Dear colleague,

The energy of charges and light in the Coulomb gauge is

$$H=\sum_a\frac{\left[\mathbf p_a-q_a\mathbf A_\perp(\mathbf r_a)\right]^2}{2m_a}+V_{\rm Coul}+H_{\rm rad}.$$

Below I derive it from the standard Lagrangian and then evaluate its kinetic and Coulomb terms for a classical model of an H⁻ ion in your 1064 nm beam.

**Premises and conventions**

I use SI units. The particles are nonrelativistic, with masses $m_a$, charges $q_a$, positions $\mathbf r_a$ and velocities $\mathbf v_a=\dot{\mathbf r}_a$. To keep the Coulomb self-energies finite, each charge is a rigid Gaussian cloud $q_a g(\mathbf r-\mathbf r_a)$ with

$$g(\mathbf r)=\frac{e^{-r^2/b^2}}{\pi^{3/2}b^3},\qquad \int g\,d^3r=1 .$$

A field "at the particle" is its average over this cloud, $F(\mathbf r_a)\equiv\int g(\mathbf r-\mathbf r_a)F(\mathbf r)\,d^3r$. The sources are

$$\rho=\sum_a q_a g(\mathbf r-\mathbf r_a),\qquad \mathbf J=\sum_a q_a\mathbf v_a g(\mathbf r-\mathbf r_a),$$

and differentiating $\rho$ in time gives $\partial_t\rho+\nabla\cdot\mathbf J=0$.

With $\mathbf E=-\nabla\phi-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$, the Lagrangian is

$$L=\sum_a\left[\tfrac12m_av_a^2+q_a\mathbf v_a\cdot\mathbf A(\mathbf r_a)-q_a\phi(\mathbf r_a)\right]+\frac{\varepsilon_0}{2}\int(E^2-c^2B^2)\,d^3r .$$

Space is unbounded, $\phi$ vanishes at infinity, and in the Coulomb gauge $\mathbf A$, $\partial_t\mathbf A$, $\nabla\phi$ and $\mathbf B$ are square-integrable. A transverse field (⊥) has Fourier components perpendicular to $\mathbf k$; a longitudinal field (∥) has them along $\mathbf k$.

**Step 1: choose the gauge**

Replace $\mathbf A\to\mathbf A+\nabla\chi$ and $\phi\to\phi-\partial_t\chi$. The fields $\mathbf E$ and $\mathbf B$ stay the same, and $L$ gains

$$\sum_aq_a(\mathbf v_a\cdot\nabla\chi+\partial_t\chi)(\mathbf r_a)=\frac{d}{dt}\sum_aq_a\chi(\mathbf r_a,t).$$

A total time derivative leaves the equations of motion unchanged. I choose $\nabla^2\chi=-\nabla\cdot\mathbf A$, so the new potential obeys $\nabla\cdot\mathbf A=0$, that is, $\mathbf A=\mathbf A_\perp$.

You may ask whether an equation is lost when $\mathbf A$ is varied among transverse fields alone. The one at stake is the longitudinal part of Ampère's law, $\varepsilon_0\partial_t\mathbf E_\parallel+\mathbf J_\parallel=0$. Varying $\phi$ still gives Gauss's law, and with charge conservation

$$\nabla\cdot(\varepsilon_0\partial_t\mathbf E+\mathbf J)=\partial_t\rho+\nabla\cdot\mathbf J=0 .$$

In Fourier space this says that the component along $\mathbf k$ vanishes, which is the equation in question. Nothing is lost.

**Step 2: eliminate the scalar potential**

Now $\mathbf E_\parallel=-\nabla\phi$ and $\mathbf E_\perp=-\partial_t\mathbf A_\perp$. Their Fourier components are perpendicular at each $\mathbf k$, so by Parseval's theorem $\int\mathbf E_\parallel\cdot\mathbf E_\perp\,d^3r=0$. The potential $\phi$ therefore enters $L$ through

$$L_\phi=\frac{\varepsilon_0}{2}\int|\nabla\phi|^2d^3r-\int\rho\phi\,d^3r .$$

No $\dot\phi$ occurs. Setting the variation to zero and integrating by parts gives Gauss's law,

$$-\varepsilon_0\nabla^2\phi=\rho .$$

The surface term vanishes because $\nabla\phi$ falls as $1/r^2$ and $\delta\phi\to0$. Multiplying Gauss's law by $\phi$ and integrating gives $\varepsilon_0\int|\nabla\phi|^2d^3r=\int\rho\phi\,d^3r$. Hence, at the solution,

$$L_\phi=-\frac{\varepsilon_0}{2}\int E_\parallel^2\,d^3r\equiv-V_{\rm Coul}.$$

Notice the sign: the longitudinal field energy enters $L$ with a plus, but the source term is twice as large and negative. Inserting the solution into $L$ is legitimate because $L$ is stationary in $\phi$: when the particles are varied, the induced change of $\phi$ contributes nothing at first order.

In Fourier space Gauss's law reads $\phi_{\mathbf k}=\rho_{\mathbf k}/(\varepsilon_0k^2)$, and each cloud carries a factor $e^{-k^2b^2/4}$. For a pair at distance $r_{ab}$ the angular integration leaves

$$\frac{q_aq_b}{2\pi^2\varepsilon_0}\int_0^\infty\frac{\sin kr_{ab}}{kr_{ab}}e^{-k^2b^2/2}dk=\frac{q_aq_b}{4\pi\varepsilon_0r_{ab}}\,\mathrm{erf}\frac{r_{ab}}{\sqrt2\,b}.$$

The self-energy of one cloud is half of this expression with $q_b=q_a$ and $r_{ab}\to0$. Therefore

$$V_{\rm Coul}=\sum_{a<b}\frac{q_aq_b}{4\pi\varepsilon_0r_{ab}}\,\mathrm{erf}\frac{r_{ab}}{\sqrt2\,b}+\sum_a\frac{q_a^2}{4\pi\varepsilon_0\sqrt{2\pi}\,b}.$$

The last sum does not depend on the positions and exerts no force. As $b\to0$ at fixed separations, the first sum becomes the Coulomb interaction of point charges.

Step 2 gives the pair energy of two Gaussian clouds, plotted here against their separation at fixed $b$, in units of $q_aq_b/(4\pi\varepsilon_0b)$, together with that of point charges. At small separations the cloud result levels off at 0.798, while the point-charge result keeps growing. Beyond a few $b$ the curves merge: at $r_{ab}=3b$ the cloud result is only 0.27 % below the other.

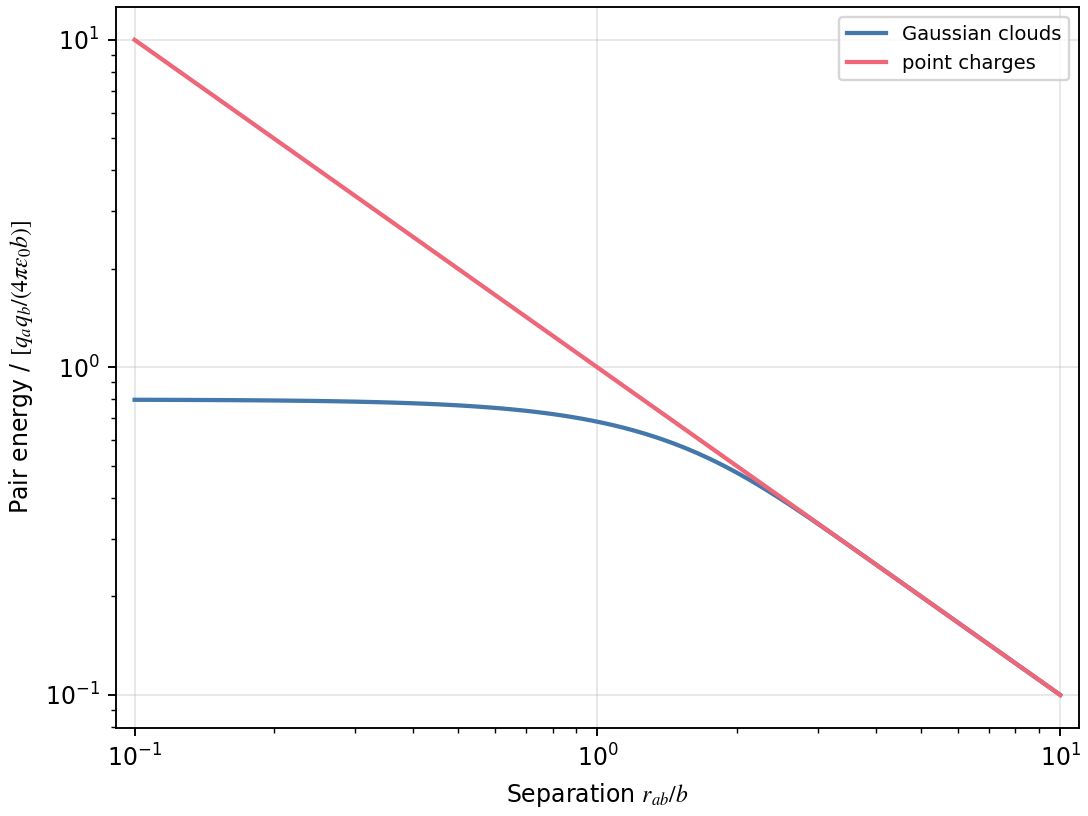

**Step 3: find the momenta**

The reduced Lagrangian is

$$L=\sum_a\left[\tfrac12m_av_a^2+q_a\mathbf v_a\cdot\mathbf A_\perp(\mathbf r_a)\right]-V_{\rm Coul}+\frac{\varepsilon_0}{2}\int\left[\dot{\mathbf A}_\perp^2-c^2(\nabla\times\mathbf A_\perp)^2\right]d^3r .$$

For the particles, $\mathbf p_a=\partial L/\partial\mathbf v_a=m_a\mathbf v_a+q_a\mathbf A_\perp(\mathbf r_a)$.

For the field, I expand in a complete orthonormal set of real transverse vector functions, $\mathbf A_\perp=\sum_nQ_n(t)\mathbf u_n(\mathbf r)$. The $Q_n$ are independent coordinates, so the gauge condition is built in. Orthonormality gives $P_n=\partial L/\partial\dot Q_n=\varepsilon_0\dot Q_n$, and hence

$$\boldsymbol\Pi\equiv\sum_nP_n\mathbf u_n=\varepsilon_0\dot{\mathbf A}_\perp=-\varepsilon_0\mathbf E_\perp .$$

**Step 4: form the Hamiltonian**

Since $\sum_nP_n\dot Q_n=\int\boldsymbol\Pi\cdot\dot{\mathbf A}_\perp d^3r=\varepsilon_0\int\dot{\mathbf A}_\perp^2d^3r$,

$$\begin{aligned}H&=\sum_a\mathbf p_a\cdot\mathbf v_a+\int\boldsymbol\Pi\cdot\dot{\mathbf A}_\perp d^3r-L\\&=\sum_a\tfrac12m_av_a^2+V_{\rm Coul}+\frac{\varepsilon_0}{2}\int\left[\dot{\mathbf A}_\perp^2+c^2(\nabla\times\mathbf A_\perp)^2\right]d^3r .\end{aligned}$$

The terms $q_a\mathbf v_a\cdot\mathbf A_\perp$ have cancelled. Writing the velocities through the momenta gives the Hamiltonian at the head of this letter, with

$$H_{\rm rad}=\frac12\int\left[\frac{\Pi^2}{\varepsilon_0}+\varepsilon_0c^2(\nabla\times\mathbf A_\perp)^2\right]d^3r .$$

The force provides a check. Hamilton's equation for the momentum, summed over repeated indices, is $\dot p_{a,i}=q_av_{a,j}\partial_iA_j-\partial V_{\rm Coul}/\partial r_{a,i}$. Subtracting $q_a\,dA_i/dt=q_a(\partial_tA_i+v_{a,j}\partial_jA_i)$ yields

$$m_a\dot v_{a,i}=q_a(E_{\parallel,i}+E_{\perp,i})+q_av_{a,j}(\partial_iA_j-\partial_jA_i)=q_a(\mathbf E+\mathbf v_a\times\mathbf B)_i ,$$

with the fields taken at the particle. This is the Lorentz force.

**Step 5: quantize**

Canonical quantization sets $[r_{a,i},p_{b,j}]=i\hbar\delta_{ab}\delta_{ij}$ and $[Q_n,P_m]=i\hbar\delta_{nm}$, while particle variables commute with $Q_n$ and $P_n$. Then

$$[A_{\perp,i}(\mathbf r),\Pi_j(\mathbf r')]=i\hbar\sum_nu_{n,i}(\mathbf r)u_{n,j}(\mathbf r').$$

By completeness the sum is the kernel of the projector onto transverse fields. At each $\mathbf k$ that projector keeps two orthonormal polarizations $\mathbf e_1,\mathbf e_2$ perpendicular to $\mathbf k$, and $\sum_\lambda e_{\lambda,i}e_{\lambda,j}=\delta_{ij}-k_ik_j/k^2$. So

$$[A_{\perp,i}(\mathbf r),\Pi_j(\mathbf r')]=i\hbar\,\delta^\perp_{ij}(\mathbf r-\mathbf r'),\qquad\delta^\perp_{ij}(\mathbf s)=\int\frac{d^3k}{(2\pi)^3}\left(\delta_{ij}-\frac{k_ik_j}{k^2}\right)e^{i\mathbf k\cdot\mathbf s}.$$

The square in $H$ has no ordering ambiguity, because

$$\mathbf p_a\cdot\mathbf A_\perp(\mathbf r_a)-\mathbf A_\perp(\mathbf r_a)\cdot\mathbf p_a=-i\hbar(\nabla\cdot\mathbf A_\perp)(\mathbf r_a)=0 .$$

**Your ion in numbers**

Here I evaluate the kinetic term and the pair interaction of the classical Hamiltonian of Step 4 at one chosen phase-space point. The values belong to that point; they are not quantum expectation values for H⁻. I take $b\to0$ in the pair interaction and in the coupling to the beam, and leave out the constant self-energies.

Near the ion let the beam be $\mathbf A_\perp=\hat{\mathbf x}A_0\cos(kz-\omega t)$, with $k=\omega/c$ and $\omega=2\pi c/\lambda$. Averaging the Poynting vector $\varepsilon_0c^2\,\mathbf E_\perp\times\mathbf B$ over a cycle gives the intensity $I=\tfrac12\varepsilon_0c\,\omega^2A_0^2$, so

$$A_0=\frac1\omega\sqrt{\frac{2I}{\varepsilon_0c}} .$$

For a wavelength of 1064 nm and a given intensity of 10⁹ W/cm², $A_0$ is 4.90 × 10⁻⁸ V s/m and $eA_0$ is 7.86 × 10⁻²⁷ kg m/s.

At $t=0$ all three particles lie in the plane $z=0$, where each meets the same $A_0$. The model configuration is:

- The proton is at the origin, with canonical momentum $-p\,\hat{\mathbf x}$.
- Electron 1 is at $+r_1\hat{\mathbf y}$, with canonical momentum $+p\,\hat{\mathbf x}$.
- Electron 2 is at $-r_2\hat{\mathbf y}$, with zero canonical momentum.

The assumed values are $r_1$ = 0.06 nm, $r_2$ = 0.2 nm and $p$ = 10⁻²⁴ kg m/s. With $-e$ for each electron and $+e$ for the proton, the kinetic term is

$$T=\frac{(p+eA_0)^2+(eA_0)^2}{2m_e}+\frac{(p+eA_0)^2}{2m_p}.$$

Subtracting its value at $A_0=0$ with the same canonical momenta leaves

$$\Delta T=eA_0\,p\left(\frac1{m_e}+\frac1{m_p}\right)+\frac{(eA_0)^2}{2}\left(\frac2{m_e}+\frac1{m_p}\right),$$

and the pair interaction is

$$V=\frac{e^2}{4\pi\varepsilon_0}\left(\frac1{r_1+r_2}-\frac1{r_1}-\frac1{r_2}\right).$$

| Term for this model configuration | Energy |
|---|---|
| Kinetic energy at $A_0=0$ | 3.43 eV |
| Part of $\Delta T$ linear in $A_0$ | 53.9 meV |
| Part of $\Delta T$ quadratic in $A_0$ | 0.423 meV |
| Coulomb interaction $V$ | −25.7 eV |

Electron 2 shows what the canonical momentum means. Its $\mathbf p$ is zero, yet its velocity is $eA_0/m_e$ along $\hat{\mathbf x}$, which is 8620 m/s. The matter part of the Hamiltonian, $T+V$, is −22.18 eV at this instant.